Trap-assisted Auger recombination in Shockley–Read–Hall form

A deep defect recombines an electron and a hole in two steps: it captures the electron, then the hole. Each step releases energy, and a second free carrier can take it up. This guide derives the recombination rate when such Auger captures act beside ordinary ones. At each stop, write down your prediction before reading on.

1. Premises and conventions

The active region is a well with uniform volume densities n of electrons and p of holes. It holds Nₜ defects per volume. Each defect has one level with two charge states: filled (one electron on the level) or empty. The filled fraction is f. The defects do not exchange carriers with one another.

The derivation uses these premises:

(a) Electrons and holes each follow a Boltzmann distribution at the lattice temperature Θ, and the bands are nondegenerate.
(b) The capture coefficients do not depend on n, p or f.
(c) At equilibrium each process is balanced by its own inverse (detailed balance).
(d) The state is steady.

The capture coefficients are as follows.

cₙ: electron capture without a second carrier
T₁: electron capture, energy given to another electron
T₂: electron capture, energy given to a hole
cₚ: hole capture without a second carrier
T₃: hole capture, energy given to an electron
T₄: hole capture, energy given to another hole

Here cₙ and cₚ have the unit cm³/s, and T₁ to T₄ have the unit cm⁶/s. All rates below count events per volume and time. U is positive for net recombination.

2. The capture rates

An electron needs an empty defect, so every electron capture rate contains Nₜ(1 − f) and one factor n. An Auger capture needs a second carrier and gains one more density factor.

Stop and predict: which powers of n and p belong to T₁ and T₂?

The T₁ process takes two electrons, giving n². The T₂ process takes one electron and one hole, giving np. The sum is

electron capture = Nₜ(1 − f)(cₙn + T₁n² + T₂np) = Nₜ(1 − f) n Kₙ,
Kₙ = cₙ + T₁n + T₂p. (1)

A hole needs a filled defect. The same counting gives

hole capture = Nₜ f p Kₚ,
Kₚ = cₚ + T₃n + T₄p. (2)

3. The inverse processes

Each capture has an inverse that emits the carrier. The inverse of plain electron capture is thermal emission, with rate e₀Nₜf. The inverse of the T₁ process is impact ionisation: an energetic electron frees the trapped one. By premise (a), the energetic electrons are a fixed fraction of n, so this rate is e₁nNₜf. The inverse of the T₂ process uses an energetic hole and has the rate e₂pNₜf.

Stop and predict: does detailed balance introduce three unrelated emission constants, or can they be tied together?

Mark equilibrium values by a subscript 0 on n, p and f. Balancing each pair separately gives

cₙn₀(1 − f₀) = e₀f₀,
T₁n₀²(1 − f₀) = e₁n₀f₀,
T₂n₀p₀(1 − f₀) = e₂p₀f₀.

In the second line one factor n₀ cancels, and in the third line p₀ cancels. All three lines then contain the same ratio,

n₁ = n₀(1 − f₀)/f₀, (3)

and the constants are

e₀ = cₙn₁, e₁ = T₁n₁, e₂ = T₂n₁. (4)

It remains to show that n₁ does not depend on the position of the Fermi level E_F. Let E_C and E_V be the band edges, N_C and N_V the effective densities of states, and k the Boltzmann constant. Let Eₜ be the effective defect level, into which the degeneracy ratio of the two charge states is absorbed. Then

n₀ = N_C exp[(E_F − E_C)/kΘ],
f₀ = 1/{1 + exp[(Eₜ − E_F)/kΘ]},
(1 − f₀)/f₀ = exp[(Eₜ − E_F)/kΘ].

The product of the first and third expressions is

n₁ = N_C exp[(Eₜ − E_C)/kΘ]. (5)

E_F has cancelled. By premises (a) and (b), the constants in (4) therefore keep their values under injection. The total emission rate of electrons is

Nₜf(cₙn₁ + T₁n₁n + T₂n₁p) = Nₜ f n₁Kₙ.

The same factor Kₙ has returned. Subtracting emission from capture gives the net electron capture rate

Uₙ = NₜKₙ[n(1 − f) − n₁f]. (6)

For holes, an emission starts from an empty defect. The same three balances now give the common ratio

p₁ = p₀f₀/(1 − f₀) = N_V exp[(E_V − Eₜ)/kΘ], (7)

and the net hole capture rate

Uₚ = NₜKₚ[pf − p₁(1 − f)]. (8)

Multiplying (3) by (7) gives n₁p₁ = n₀p₀ = nᵢ², where nᵢ is the intrinsic density.

4. The filled fraction

In the steady state f is constant, so the defects gain electrons as fast as they gain holes: Uₙ = Uₚ = U.

Stop and predict: Kₙ and Kₚ depend on n and p. Does this make the equation for f nonlinear?

It does not. At given n and p, both factors are fixed numbers, and f enters (6) and (8) linearly. Setting the two rates equal gives

Kₙn − Kₙ(n + n₁)f = Kₚ(p + p₁)f − Kₚp₁.

Collecting the terms in f yields

f = (Kₙn + Kₚp₁)/D,
D = Kₙ(n + n₁) + Kₚ(p + p₁). (9)

5. The recombination rate

Write the bracket in (6) as n − (n + n₁)f and insert (9). Over the common denominator D, the numerator is

n[Kₙ(n + n₁) + Kₚ(p + p₁)] − (n + n₁)(Kₙn + Kₚp₁).

The terms with Kₙ cancel. The terms with Kₚ leave

Kₚ[np + np₁ − np₁ − n₁p₁] = Kₚ(np − n₁p₁).

With n₁p₁ = nᵢ², the rate becomes

U = NₜKₙKₚ(np − nᵢ²)/[Kₙ(n + n₁) + Kₚ(p + p₁)]. (10)

Now define the capture times

τₙ = 1/(NₜKₙ) = 1/[Nₜ(cₙ + T₁n + T₂p)],
τₚ = 1/(NₜKₚ) = 1/[Nₜ(cₚ + T₃n + T₄p)]. (11)

Dividing numerator and denominator of (10) by NₜKₙKₚ gives

U = (np − nᵢ²)/[τₚ(n + n₁) + τₙ(p + p₁)]. (12)

This is the Shockley–Read–Hall form. The Auger captures enter through the density dependence of τₙ and τₚ, while n₁ and p₁ are unchanged. The rate vanishes when np = nᵢ², as equilibrium requires.

6. High injection

Let the excess densities of electrons and holes both equal Δn, and let Δn be much larger than n₀, p₀, n₁ and p₁. Equal excess densities follow from charge neutrality when Nₜ ≪ Δn: a change of f alters the trapped charge by at most one elementary charge per defect, so the two excess densities differ by at most Nₜ.

Then n = p = Δn to leading order, and nᵢ² = n₀p₀ drops out against Δn². With the abbreviations

Gₙ = T₁ + T₂, Gₚ = T₃ + T₄,

the two factors are Kₙ = cₙ + GₙΔn and Kₚ = cₚ + GₚΔn. Equation (12) reduces to U = Δn/(τₙ + τₚ).

Stop and predict: is the lifetime τ = Δn/U the sum of the two capture times, or is it set by the sum of their inverses?

The capture times add:

τ = 1/[Nₜ(cₙ + GₙΔn)] + 1/[Nₜ(cₚ + GₚΔn)]. (13)

A count of cycles confirms this. An empty defect waits on average 1/(KₙΔn) for an electron, and a filled one then waits 1/(KₚΔn) for a hole. One recombination takes the sum of both waits. Nₜ defects thus give U = NₜΔn/(1/Kₙ + 1/Kₚ), which is Δn/τ with τ from (13). The steps occur in sequence, so the slower one sets the larger part of the lifetime.

7. When the rate looks bimolecular

Suppose that Auger capture dominates both steps, GₙΔn ≫ cₙ and GₚΔn ≫ cₚ. Then Kₙ and Kₚ are proportional to Δn, and

U → BₜΔn², Bₜ = NₜGₙGₚ/(Gₙ + Gₚ). (14)

This has the density dependence of a radiative term BΔn². The coefficient Bₜ is proportional to the defect density.

Stop and predict: suppose that Auger capture acts in the electron step alone, so that Gₚ = 0. Does U still grow as Δn² at the highest densities?

It does not. As Δn grows, Kₙ grows without bound while Kₚ stays at cₚ. The hole step becomes the bottleneck, and U → NₜcₚΔn, which is linear. A quadratic range can still occur below that limit. If cₚ ≫ GₙΔn ≫ cₙ, the electron step is the slow one, and U ≈ NₜGₙΔn². What matters is that Auger capture drives the slower step.

The local exponent s = d ln U/d ln Δn makes this quantitative. Let aₙ = GₙΔn/Kₙ and aₚ = GₚΔn/Kₚ be the Auger shares of the two captures. Differentiation gives

d(1/Kₙ)/d ln Δn = −GₙΔn/Kₙ² = −aₙ/Kₙ,

and likewise for the holes. Taking the logarithm of U = NₜΔn/(1/Kₙ + 1/Kₚ) and differentiating gives

s = 1 + (aₙ/Kₙ + aₚ/Kₚ)/(1/Kₙ + 1/Kₚ).

At high injection (9) becomes f = Kₙ/(Kₙ + Kₚ), so the weights are the empty and filled fractions:

s = 1 + (1 − f)aₙ + f aₚ. (15)

Both shares lie between 0 and 1, so s lies between 1 and 2. The share of the slower step carries the larger weight, because defects collect in the state that waits for that step.

8. Illustration: a model InGaN well with deep point defects

The well is at 300 K and carries Δn = 10¹⁷ cm⁻³. All other parameters are assumed values of a model well:

band gap: 2.7 eV
defect level below the conduction band edge: 1.2 eV
N_C = 2 × 10¹⁸ cm⁻³, N_V = 2 × 10¹⁹ cm⁻³
Nₜ = 10¹⁵ cm⁻³
cₙ = 3 × 10⁻¹⁰ cm³/s, cₚ = 10⁻¹⁰ cm³/s
T₁ = 2 × 10⁻²⁶ cm⁶/s, T₂ = 10⁻²⁶ cm⁶/s
T₃ = 10⁻²⁶ cm⁶/s, T₄ = 5 × 10⁻²⁷ cm⁶/s
radiative coefficient B = 2 × 10⁻¹¹ cm³/s

The equilibrium densities n₀ and p₀ are taken to be far below Δn. First check the other conditions. Equations (5) and (7) give n₁ = 0.014 cm⁻³ and p₁ = 1.3 × 10⁻⁶ cm⁻³, both far below Δn. The ratio Nₜ/Δn is 0.010, and Δn/N_C is 0.050.

The two factors at this density are

Kₙ = 3.30 × 10⁻⁹ cm³/s, Kₚ = 1.60 × 10⁻⁹ cm³/s.

The capture times are τₙ = 303 ns and τₚ = 625 ns. Their sum is the defect-related lifetime, τ = 928 ns. With T₁ to T₄ set to zero, the same defects would give 1.33 × 10⁴ ns. The filled fraction is f = 0.673: hole capture is the slower step, and more than half of the defects wait for it.

Stop and predict: by what factor does U grow when Δn is doubled?

A linear law would give 2 and a quadratic law 4. Equation (13) gives 3.86. The local exponent from (15), taken at the original density, is s = 1.93.

Now let radiative recombination act in parallel, with total rate R = U + BΔn². Suppose someone evaluates R at Δn and at 2Δn and fits R/Δn = A + B′Δn, where the slope B′ is taken to be radiative. The two values of R/Δn are 3.08 × 10⁶ s⁻¹ and 6.08 × 10⁶ s⁻¹. Their difference divided by Δn gives

B′ = 3.00 × 10⁻¹¹ cm³/s.

The assumed radiative coefficient is 2 × 10⁻¹¹ cm³/s. The excess is 1.00 × 10⁻¹¹ cm³/s, which agrees with Bₜ = 1.00 × 10⁻¹¹ cm³/s from (14) to within a tenth of a percent. In this model well the fit therefore overstates the radiative coefficient by a factor of 1.50, and the surplus is trap-assisted Auger recombination proportional to Nₜ.

Why does the straight-line fit not reveal the defect contribution? The figure shows R/Δn and its two parts, BΔn and U/Δn, against Δn for the model well, with Nₜ = 10¹⁵ cm⁻³, B = 2 × 10⁻¹¹ cm³/s and the capture coefficients held fixed. The defect part is itself nearly a straight line, so the total also looks straight but rises more steeply than the radiative part alone.

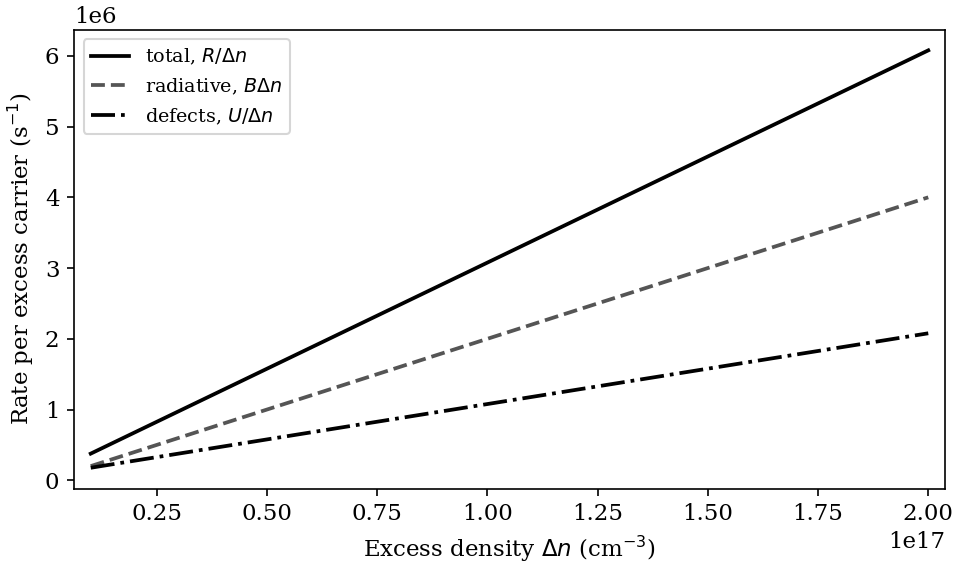

